\section{Conventions and statement}

Use atomic units: energies in hartree, lengths in bohr. The nuclei are fixed, and $2n$ electrons move under the spin-free Hamiltonian
\begin{equation}
\hat H=V_{nn}+\sum_\mu \hat h(\mu)+\sum_{\mu<\nu}\frac{1}{r_{\mu\nu}} .
\end{equation}
Here $V_{nn}$ is the nuclear repulsion, and $\hat h$ is the kinetic energy plus the nuclear attraction.

Take a finite set of real orthonormal spatial orbitals $\phi_p$, the same for both spins $\alpha,\beta$. The reference $\Phi_0$ is the normalised determinant with $n$ of them doubly occupied, and $E_0=\langle\Phi_0|\hat H|\Phi_0\rangle$. Indices $i,j,k,l$ are occupied, $a,b,c$ virtual, $p,q,r,s$ general; $\sigma,\tau$ label spin. Write $h_{pq}=\langle\phi_p|\hat h|\phi_q\rangle$ and, in chemists' notation,
\begin{equation}
(pq|rs)=\iint\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_r(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
Then $(pq|rs)=(qp|rs)=(rs|pq)$. The Coulomb and exchange integrals are $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$. The Fock matrix of the reference is
\begin{equation}\label{eq:fock}
F_{pq}=h_{pq}+\sum_k\bigl[2(pq|kk)-(pk|kq)\bigr].
\end{equation}
Canonical Hartree--Fock orbitals satisfy $F_{pq}=\varepsilon_p\delta_{pq}$.

Phase convention: $\Phi_{i\sigma}^{a\tau}$ is $\Phi_0$ with the spin orbital $i\sigma$ replaced by $a\tau$ in the same column. Define the configurations
\begin{equation}\label{eq:csf}
\Psi^\eta_{ia}=\frac{1}{\sqrt2}\bigl(\Phi_{i\alpha}^{a\alpha}+\eta\,\Phi_{i\beta}^{a\beta}\bigr),\qquad \eta=\pm1,
\end{equation}
and the matrix $M^\eta_{ia,jb}=\langle\Psi^\eta_{ia}|\hat H-E_0|\Psi^\eta_{jb}\rangle$.

\paragraph{Result.} The configuration with $\eta=+1$ is a singlet, that with $\eta=-1$ is the $S_z=0$ component of a triplet, and
\begin{equation}\label{eq:general}
M^\eta_{ia,jb}=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab)+(1+\eta)(ia|jb).
\end{equation}
For canonical orbitals this reads
\begin{align}
M^{-}_{ia,jb}&=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)-(ij|ab),\label{eq:mt}\\
M^{+}_{ia,jb}&=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)-(ij|ab)+2(ia|jb).\label{eq:ms}
\end{align}
The diagonal elements are the energies of the triplet and singlet configurations $i\to a$ above the reference:
\begin{equation}\label{eq:diag}
\omega_T=\varepsilon_a-\varepsilon_i-J_{ia},\qquad
\omega_S=\varepsilon_a-\varepsilon_i-J_{ia}+2K_{ia}.
\end{equation}

\section{First route: determinants and the Slater--Condon rules}

\paragraph{The rules.} Capitals denote spin orbitals: $I,J,L$ occupied in $\Phi_0$, $A,B$ virtual, $P,Q,U,V$ general. Put
\begin{equation}\label{eq:anti}
\langle PQ\|UV\rangle=\delta_{\sigma_P\sigma_U}\delta_{\sigma_Q\sigma_V}(pu|qv)-\delta_{\sigma_P\sigma_V}\delta_{\sigma_Q\sigma_U}(pv|qu),
\end{equation}
where $p,q,u,v$ are the spatial parts. This changes sign under $P\leftrightarrow Q$ and under $U\leftrightarrow V$. Let two determinants of orthonormal spin orbitals be aligned, with their common spin orbitals in the same columns. If they differ in zero, one or two columns, the Slater--Condon rules give
\begin{align}
\langle D|\hat H|D\rangle&=V_{nn}+\sum_{P\in D}h_{PP}+\tfrac12\sum_{P,Q\in D}\langle PQ\|PQ\rangle,\label{eq:sc0}\\
\langle\cdots P\cdots|\hat H|\cdots Q\cdots\rangle&=h_{PQ}+\sum_{U\ \mathrm{common}}\langle PU\|QU\rangle,\label{eq:sc1}\\
\langle\cdots PQ\cdots|\hat H|\cdots UV\cdots\rangle&=\langle PQ\|UV\rangle .\label{eq:sc2}
\end{align}
Define
\begin{equation}\label{eq:f}
f_{PQ}=h_{PQ}+\sum_L\langle PL\|QL\rangle=\delta_{\sigma_P\sigma_Q}F_{pq}.
\end{equation}
The last step holds because both spins of each occupied orbital contribute to the direct term, and one spin contributes to the exchange term. Rule \eqref{eq:sc0} applied to the reference gives
\begin{equation}\label{eq:e0}
E_0=V_{nn}+\sum_k(h_{kk}+F_{kk}).
\end{equation}

\paragraph{Four cases.} We need $\langle\Phi_I^A|\hat H-E_0|\Phi_J^B\rangle$. Distinct determinants are orthogonal, so $E_0$ drops out of cases 2 to 4.

Case 1: $I=J$, $A=B$. Use \eqref{eq:sc0}. Removing $I$ from the reference changes the energy by $-h_{II}-\sum_L\langle IL\|IL\rangle=-f_{II}$. Adding $A$ to the remaining electrons changes it by $h_{AA}+\sum_{L\ne I}\langle AL\|AL\rangle=f_{AA}-\langle AI\|AI\rangle$. The element is
\begin{equation}
f_{AA}-f_{II}+\langle AI\|IA\rangle .
\end{equation}

Case 2: $I=J$, $A\ne B$. The determinants are aligned and differ in one column. The common spin orbitals are the occupied ones other than $I$, so \eqref{eq:sc1} gives
\begin{equation}
h_{AB}+\sum_{L\ne I}\langle AL\|BL\rangle=f_{AB}+\langle AI\|IB\rangle .
\end{equation}

Case 3: $I\ne J$, $A=B$. In the columns that held $(I,J)$, the bra has $(A,J)$ and the ket has $(I,A)$. One interchange turns the ket into $(A,I)$ and supplies a minus sign. Now $J$ faces $I$, and $A$ is among the common spin orbitals:
\begin{equation}
-\Bigl[h_{JI}+\sum_{L\ne I,J}\langle JL\|IL\rangle+\langle JA\|IA\rangle\Bigr]=-f_{JI}+\langle AJ\|IA\rangle .
\end{equation}
The terms $L=I$ and $L=J$ vanish by antisymmetry, so the sum could be completed to that in $f_{JI}$.

Case 4: $I\ne J$, $A\ne B$. The bra has $(A,J)$, the ket has $(I,B)$, and all other columns agree. Rule \eqref{eq:sc2} gives $\langle AJ\|IB\rangle$.

One formula covers the four cases:
\begin{equation}\label{eq:so}
\langle\Phi_I^A|\hat H-E_0|\Phi_J^B\rangle=\delta_{IJ}f_{AB}-\delta_{AB}f_{JI}+\langle AJ\|IB\rangle .
\end{equation}

\paragraph{Spin integration.} Set $I=i\sigma$, $A=a\sigma$, $J=j\tau$, $B=b\tau$. By \eqref{eq:anti},
\begin{equation}
\langle AJ\|IB\rangle=(ia|jb)-\delta_{\sigma\tau}(ij|ab).
\end{equation}
Abbreviate $C=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab)$ and $X=(ia|jb)$. For fixed $ia$ and $jb$, the elements \eqref{eq:so} form a matrix in the spin labels $\sigma,\tau$:
\begin{equation}
\begin{pmatrix}C+X&X\\X&C+X\end{pmatrix}.
\end{equation}
The vectors $(1,\eta)/\sqrt2$ diagonalise it whatever the orbital labels, with eigenvalues $C+(1+\eta)X$. These vectors are the configurations \eqref{eq:csf}. This proves \eqref{eq:general} and shows that the two values of $\eta$ do not mix.

\paragraph{Spin assignment.} In \eqref{eq:csf} the two columns that held $(i\alpha,i\beta)$ carry the pair function
\begin{equation}\label{eq:pair}
\tfrac12\bigl[\phi_a(1)\phi_i(2)+\eta\,\phi_i(1)\phi_a(2)\bigr]\bigl[\alpha(1)\beta(2)-\eta\,\beta(1)\alpha(2)\bigr].
\end{equation}
Its spin factor is a singlet for $\eta=+1$ and a triplet for $\eta=-1$. Each remaining doubly occupied orbital is a singlet pair, and the antisymmetriser commutes with the total spin. The whole configuration therefore has the spin of \eqref{eq:pair}.

The triplet component with $S_z=1$ is, up to sign, the single determinant $\Phi_{i\beta}^{a\alpha}$. For such determinants the direct part of $\langle AJ\|IB\rangle$ vanishes by spin orthogonality and the exchange part remains. Equation \eqref{eq:so} gives $C$, as for $S_z=0$. Interchanging $\alpha$ and $\beta$ gives the same for $S_z=-1$.

\section{Second route: commutators of excitation operators}

\paragraph{The algebra.} Let $c^\dagger_{p\sigma}$ and $c_{p\sigma}$ create and annihilate an electron, with $\{c_{p\sigma},c^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau}$ and $\{c_{p\sigma},c_{q\tau}\}=0$. Within the orbital set,
\begin{equation}\label{eq:h2q}
\hat H=V_{nn}+\sum_{pq\sigma}h_{pq}c^\dagger_{p\sigma}c_{q\sigma}+\tfrac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,c^\dagger_{p\sigma}c^\dagger_{r\tau}c_{s\tau}c_{q\sigma}.
\end{equation}
Fix $\eta$ and define
\begin{equation}
\hat T_{pq}=c^\dagger_{p\alpha}c_{q\alpha}+\eta\,c^\dagger_{p\beta}c_{q\beta},\qquad
\hat E_{pq}=c^\dagger_{p\alpha}c_{q\alpha}+c^\dagger_{p\beta}c_{q\beta}.
\end{equation}
Write $|0\rangle$ for $\Phi_0$. The product $c^\dagger_{a\sigma}c_{i\sigma}$ commutes with each creator in $|0\rangle$ except $c^\dagger_{i\sigma}$, which it replaces in place. Hence $\Psi^\eta_{ia}=\hat T_{ai}|0\rangle/\sqrt2$, with the phase of \eqref{eq:csf}. The anticommutation relations and $\eta^2=1$ give
\begin{align}
[\hat T_{pq},\hat E_{rs}]&=\delta_{qr}\hat T_{ps}-\delta_{ps}\hat T_{rq},\label{eq:te}\\
[\hat T_{pq},\hat T_{rs}]&=\delta_{qr}\hat E_{ps}-\delta_{ps}\hat E_{rq}.\label{eq:tt}
\end{align}
The closed shell obeys
\begin{equation}\label{eq:vac}
\hat T_{pc}|0\rangle=0,\qquad \hat T_{kl}|0\rangle=(1+\eta)\delta_{kl}|0\rangle ,
\end{equation}
and the same with $\hat E$ for $\hat T$ and $2$ for $1+\eta$. Taking adjoints, $\langle0|\hat T_{bj}=\langle0|\hat E_{ck}=0$. The following products may thus be replaced by commutators:
\begin{equation}\label{eq:bra}
\langle0|\hat T_{ia}\hat T_{bj}=2\delta_{ij}\delta_{ab}\langle0|,\qquad
\langle0|\hat T_{ia}\hat E_{ck}=(1+\eta)\delta_{ik}\delta_{ac}\langle0| .
\end{equation}
The first relation shows that the configurations of given $\eta$ are orthonormal.

\paragraph{Removing the reference energy.} Write $\hat H\hat T_{bj}=[\hat H,\hat T_{bj}]+\hat T_{bj}\hat H$. By \eqref{eq:bra}, $\langle0|\hat T_{ia}\hat T_{bj}\hat H|0\rangle=2\delta_{ij}\delta_{ab}E_0$, which cancels the term in $E_0$. Therefore
\begin{equation}\label{eq:eom}
2M^\eta_{ia,jb}=\langle0|\hat T_{ia}[\hat H,\hat T_{bj}]|0\rangle .
\end{equation}

\paragraph{The commutator.} Introduce the Hermitian operators $\hat G_{pq}=h_{pq}+\sum_{rs}(pq|rs)\hat E_{rs}$. In the commutator of \eqref{eq:h2q} with a creator, the two annihilators of the two-electron term give equal contributions, which cancel the factor $\tfrac12$. This gives the first relation below; the second follows by taking the adjoint:
\begin{equation}
[\hat H,c^\dagger_{b\sigma}]=\sum_p c^\dagger_{p\sigma}\hat G_{pb},\qquad
[\hat H,c_{j\sigma}]=-\sum_p\hat G_{jp}c_{p\sigma}.
\end{equation}
By the product rule,
\begin{equation}
[\hat H,c^\dagger_{b\sigma}c_{j\sigma}]=\sum_p\bigl(c^\dagger_{p\sigma}\hat G_{pb}c_{j\sigma}-c^\dagger_{b\sigma}\hat G_{jp}c_{p\sigma}\bigr).
\end{equation}
Move each $\hat G$ to the right with $[\hat E_{rs},c_{q\sigma}]=-\delta_{rq}c_{s\sigma}$, and add the two spins with weights $1$ and $\eta$:
\begin{equation}\label{eq:comm}
\begin{split}
[\hat H,\hat T_{bj}]={}&\sum_p\hat T_{pj}\hat G_{pb}-\sum_p\hat T_{bp}\hat G_{jp}\\
&-\sum_{ps}(pb|js)\hat T_{ps}+\sum_{ps}(jp|ps)\hat T_{bs}.
\end{split}
\end{equation}

\paragraph{Expectation values.} From \eqref{eq:vac},
\begin{equation}
\hat G_{pq}|0\rangle=\bar h_{pq}|0\rangle+\sum_{ck}(pq|ck)\hat E_{ck}|0\rangle,\qquad \bar h_{pq}=h_{pq}+2\sum_k(pq|kk).
\end{equation}
Two kinds of expectation value are needed. With $n_p=1$ for occupied and $n_p=0$ for virtual orbitals,
\begin{align}
\langle0|\hat T_{ia}\hat T_{pq}|0\rangle&=2\delta_{pa}\delta_{qi},\\
\langle0|\hat T_{ia}\hat T_{pq}\hat E_{ck}|0\rangle&=(1+\eta)^2\delta_{ik}\delta_{ac}\delta_{pq}n_p+2\delta_{qc}\delta_{pa}\delta_{ki}-2\delta_{pk}\delta_{ca}\delta_{qi}.
\end{align}
The first follows from \eqref{eq:vac} and \eqref{eq:bra}. For the second, use \eqref{eq:te} in the form $\hat T_{pq}\hat E_{ck}=\hat E_{ck}\hat T_{pq}+\delta_{qc}\hat T_{pk}-\delta_{pk}\hat T_{cq}$, then apply \eqref{eq:bra} to the leading term and the first result to the other two.

The four sums of \eqref{eq:comm}, with their signs and in order, contribute to \eqref{eq:eom}
\begin{align}
t_1&=2\delta_{ij}\Bigl[\bar h_{ab}-\sum_k(ak|kb)\Bigr]+(1+\eta)^2(ia|jb),\\
t_2&=-2\delta_{ab}\Bigl[\bar h_{ij}+\sum_c(ic|cj)\Bigr],\\
t_3&=-2(ij|ab),\\
t_4&=2\delta_{ab}\sum_p(ip|pj).
\end{align}
The bracket in $t_1$ is $F_{ab}$. The virtual part of the sum in $t_4$ cancels the sum in $t_2$, and the occupied part completes the Fock matrix: $t_2+t_4=-2\delta_{ab}F_{ij}$. Since $(1+\eta)^2=2(1+\eta)$, half of the total is
\begin{equation}
M^\eta_{ia,jb}=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}-(ij|ab)+(1+\eta)(ia|jb),
\end{equation}
which is \eqref{eq:general}.

\paragraph{Spin assignment.} Let $\hat S_+=\sum_pc^\dagger_{p\alpha}c_{p\beta}$ and $\hat S_-=\hat S_+^\dagger$. Both annihilate $|0\rangle$, and $\hat S^2=\hat S_-\hat S_+$ on states with $S_z=0$. The commutators are
\begin{equation}
[\hat S_+,\hat T_{ai}]=(\eta-1)c^\dagger_{a\alpha}c_{i\beta},\qquad
[\hat S_-,c^\dagger_{a\alpha}c_{i\beta}]=c^\dagger_{a\beta}c_{i\beta}-c^\dagger_{a\alpha}c_{i\alpha}.
\end{equation}
Hence $\hat S^2\Psi^+_{ia}=0$ and $\hat S^2\Psi^-_{ia}=2\Psi^-_{ia}$: a singlet and a triplet. As $\hat H$ commutes with $\hat S_\pm$, the other triplet components $\hat S_\pm\Psi^-_{ia}/\sqrt2$ have the same matrix $M^-$.

\section{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The Hamiltonian is spin-free and consists of a constant, one-electron terms and two-electron terms.
\item The reference is one closed-shell determinant, with the same spatial orbitals for both spins.
\item The excited configurations are built from the orbital set of the reference, without reoptimisation.
\item The orbitals are real. This allows $F_{ji}=F_{ij}$, $(ai|jb)=(ia|jb)$ and $(ab|ji)=(ij|ab)$.
\end{itemize}

\paragraph{The first route} takes the Slater--Condon rules as given; orthonormality enters as their premise. Signs come from the column convention and from the interchange in case 3. The closed shell is not needed for \eqref{eq:so}, which holds for any reference determinant with $f$ defined by the first equality of \eqref{eq:f}. It enters in the spin integration and in the spin assignment, which rests on the explicit pair function \eqref{eq:pair}.

\paragraph{The second route} takes the operator form \eqref{eq:h2q} as given; orthonormality enters through the anticommutation relations, which also fix the signs. The closed shell is used from the start, in \eqref{eq:vac}. No alignment of determinants or division into cases is needed. The reference need not be an eigenstate of $\hat H$: step \eqref{eq:eom} uses the expectation value $E_0$.

\paragraph{Neither route} uses the Hartree--Fock condition $F_{ia}=0$ to reach \eqref{eq:general}. The forms \eqref{eq:mt} and \eqref{eq:ms} require the occupied and virtual blocks of $F$ to be diagonal. The condition $F_{ia}=0$ has a separate role. By \eqref{eq:sc1} and \eqref{eq:f},
\begin{equation}
\langle\Phi_0|\hat H|\Psi^\eta_{ia}\rangle=\frac{1+\eta}{\sqrt2}\,F_{ia},
\end{equation}
so it decouples the reference from the single excitations (Brillouin's theorem). The eigenvalues of $\hat H-E_0$ in the space of the reference and its single excitations are then zero and those of $M^\pm$. The values \eqref{eq:diag} are expectation values; they are eigenvalues of $M^\pm$ when the configuration couples to no other single excitation.

\section{Signs and meaning of the two-electron terms}

The integral $K_{ia}$ is twice the Coulomb self-energy of the real density $\phi_i\phi_a$. The Coulomb kernel has the positive Fourier transform $4\pi/\kappa^2$ at wave number $\kappa$, so $K_{ia}\ge0$. The integrand of $J_{ia}$ is non-negative, and $J_{ia}>0$. Thus
\begin{equation}
\omega_S-\omega_T=2K_{ia}\ge0,\qquad \omega_T<\varepsilon_a-\varepsilon_i .
\end{equation}
By \eqref{eq:fock}, $\varepsilon_a$ contains the interaction $2J_{ia}-K_{ia}$ with two electrons in $\phi_i$. After the excitation one electron is left there, and the repulsion in the pair function \eqref{eq:pair} is $J_{ia}+\eta K_{ia}$. The difference, $-J_{ia}+(1+\eta)K_{ia}$, is the correction to the orbital gap in \eqref{eq:diag}.

\section{H$_2$ in a minimal basis}

\paragraph{Orbitals and energies.} Put identical real normalised $s$ functions $\chi_1,\chi_2$ on two protons a distance $R$ apart, with overlap $S$. The orbitals $\sigma_g$ and $\sigma_u$ are
\begin{equation}
\phi_g=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad \phi_u=\frac{\chi_1-\chi_2}{\sqrt{2(1-S)}} .
\end{equation}
Take the reference $\sigma_g^2$. Inversion symmetry gives $F_{gu}=0$, so the orbitals are canonical, with
\begin{equation}
\varepsilon_g=h_{gg}+J_{gg},\qquad \varepsilon_u=h_{uu}+2J_{gu}-K_{gu},\qquad E_0=2h_{gg}+J_{gg}+\frac1R .
\end{equation}
Equation \eqref{eq:diag} becomes
\begin{equation}\label{eq:hh}
\omega_{S,T}=h_{uu}-h_{gg}+J_{gu}-J_{gg}\pm K_{gu},
\end{equation}
with the upper sign for the singlet. Adding $E_0$ gives $h_{gg}+h_{uu}+J_{gu}\pm K_{gu}+1/R$, the expectation value of $\hat H$ in the pair function \eqref{eq:pair}.

The basis yields six two-electron states. Four are odd under inversion: the singlet ${}^1\Sigma_u^+$ and the three components of ${}^3\Sigma_u^+$. Each is the sole state with its parity, spin and $S_z$, so $E_0+\omega_S$ and $E_0+\omega_T$ are eigenvalues of $\hat H$ within the basis. The two even states, $\sigma_g^2$ and $\sigma_u^2$, are coupled by $K_{gu}$ according to \eqref{eq:sc2}. The lower eigenvalue of their $2\times2$ matrix is
\begin{equation}\label{eq:low}
E_{\mathrm{low}}=E_0+\Delta-\sqrt{\Delta^2+K_{gu}^2},\qquad \Delta=h_{uu}-h_{gg}+\tfrac12(J_{uu}-J_{gg}).
\end{equation}

\paragraph{Integrals.} As a model, take for each $\chi$ one Gaussian $(2\zeta/\pi)^{3/4}e^{-\zeta r^2}$, with $r$ measured from its proton and an assumed exponent $\zeta=0.4$ bohr$^{-2}$. Then $S=e^{-\zeta R^2/2}$. The kinetic integrals are $3\zeta/2$ on one centre and $S\zeta(3-\zeta R^2)/2$ between the centres.

A unit charge cloud $(\gamma/\pi)^{3/2}e^{-\gamma r^2}$ has, at distance $d$ from its centre, the potential
\begin{equation}
v_\gamma(d)=\frac{\operatorname{erf}(\sqrt\gamma\,d)}{d},\qquad v_\gamma(0)=2\sqrt{\gamma/\pi}.
\end{equation}
The squares $\chi_1^2$ and $\chi_2^2$ are such clouds with $\gamma=2\zeta$. The product $\chi_1\chi_2$ is $S$ times such a cloud at the bond midpoint. Hence
\begin{align}
h_{11}&=\tfrac32\zeta-v_{2\zeta}(0)-v_{2\zeta}(R),\\
h_{12}&=S\bigl[\tfrac12\zeta(3-\zeta R^2)-2v_{2\zeta}(R/2)\bigr],
\end{align}
and $h_{gg}=(h_{11}+h_{12})/(1+S)$, $h_{uu}=(h_{11}-h_{12})/(1-S)$.

The convolution of two clouds of exponent $2\zeta$ has exponent $\zeta$, so they repel with energy $v_\zeta(d)$. Put $w_0=v_\zeta(0)$, $w_1=v_\zeta(R)$, $w_2=v_\zeta(R/2)$. The distinct atomic integrals are $(11|11)=w_0$, $(11|22)=w_1$, $(11|12)=Sw_2$ and $(12|12)=S^2w_0$. Expanding $\phi_g^2$, $\phi_u^2$ and $\phi_g\phi_u$ gives
\begin{align}
J_{gg},\,J_{uu}&=\frac{w_0+w_1\pm4Sw_2+2S^2w_0}{2(1\pm S)^2},\\
J_{gu}&=\frac{w_0+w_1-2S^2w_0}{2(1-S^2)},\qquad K_{gu}=\frac{w_0-w_1}{2(1-S^2)},
\end{align}
with the upper signs for $J_{gg}$.

\paragraph{Values of the model.} Energies are in hartree.
\begin{center}
\begin{tabular}{lrrr}
\hline
$R$ (bohr) & 1.4 & 2 & 4\\
\hline
$\varepsilon_u-\varepsilon_g$ & $1.0223$ & $0.7944$ & $0.3322$\\
$J_{gu}$ & $0.5759$ & $0.5567$ & $0.4814$\\
$K_{gu}$ & $0.1378$ & $0.1569$ & $0.2323$\\
$\omega_T$ & $0.4464$ & $0.2377$ & $-0.1492$\\
$\omega_S$ & $0.7219$ & $0.5515$ & $0.3153$\\
$E_{\mathrm{low}}-E_0$ & $-0.0150$ & $-0.0282$ & $-0.1630$\\
\hline
\end{tabular}
\end{center}
The triplet energy $\omega_T$ passes through zero at $R=3.02$ bohr. At $R=4$ bohr the triplet lies below the reference although the orbital gap is positive; it still lies above $E_{\mathrm{low}}$.

As $R\to\infty$, the quantities $S$, $w_1$, $w_2$ and $h_{uu}-h_{gg}$ vanish, and $J_{gg}$, $J_{uu}$, $J_{gu}$, $K_{gu}$ all tend to $w_0/2$. Equations \eqref{eq:hh} and \eqref{eq:low} give
\begin{equation}
\omega_S\to\frac{w_0}{2},\qquad \omega_T\to-\frac{w_0}{2},\qquad E_{\mathrm{low}}-E_0\to-\frac{w_0}{2},
\end{equation}
with $w_0/2=\sqrt{\zeta/\pi}=0.3568$ hartree in the model. In this limit the triplet is degenerate with the lowest singlet, and $-\omega_T$ is the height of the closed-shell reference above both.

The distance $R$ is varied in the figure at fixed $\zeta=0.4$ bohr$^{-2}$, and $\omega_S$, $\omega_T$ and $E_{\mathrm{low}}-E_0$ are compared with the orbital gap. The gap stays positive, while the triplet drops below the reference at $R=3.02$ bohr and then merges with the lowest singlet. The splitting $\omega_S-\omega_T=2K_{gu}$ grows with $R$, but the limits $\pm w_0/2$ are approached slowly, because $w_1$ in $K_{gu}$ falls off only as $1/R$.

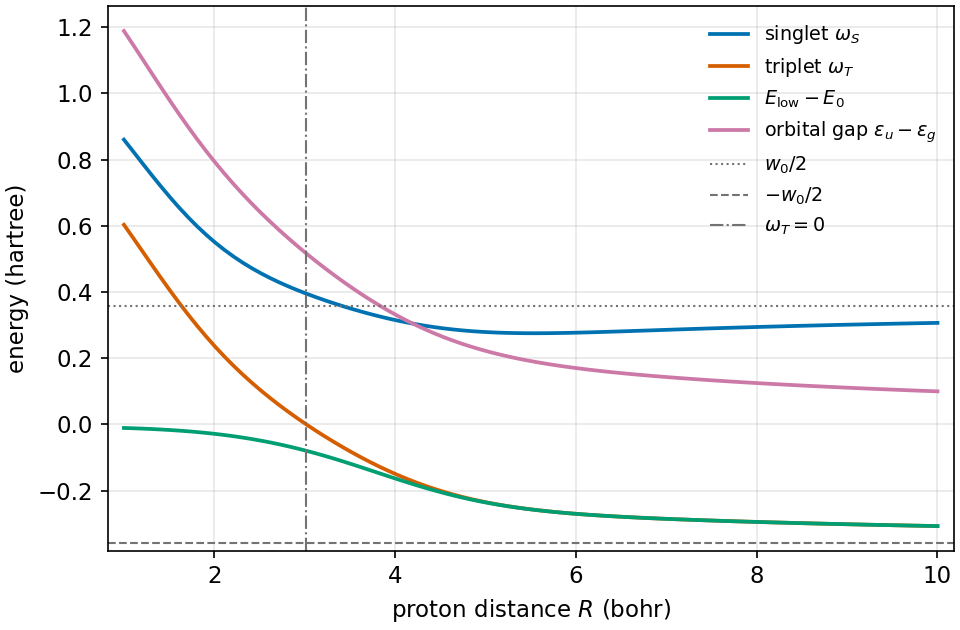

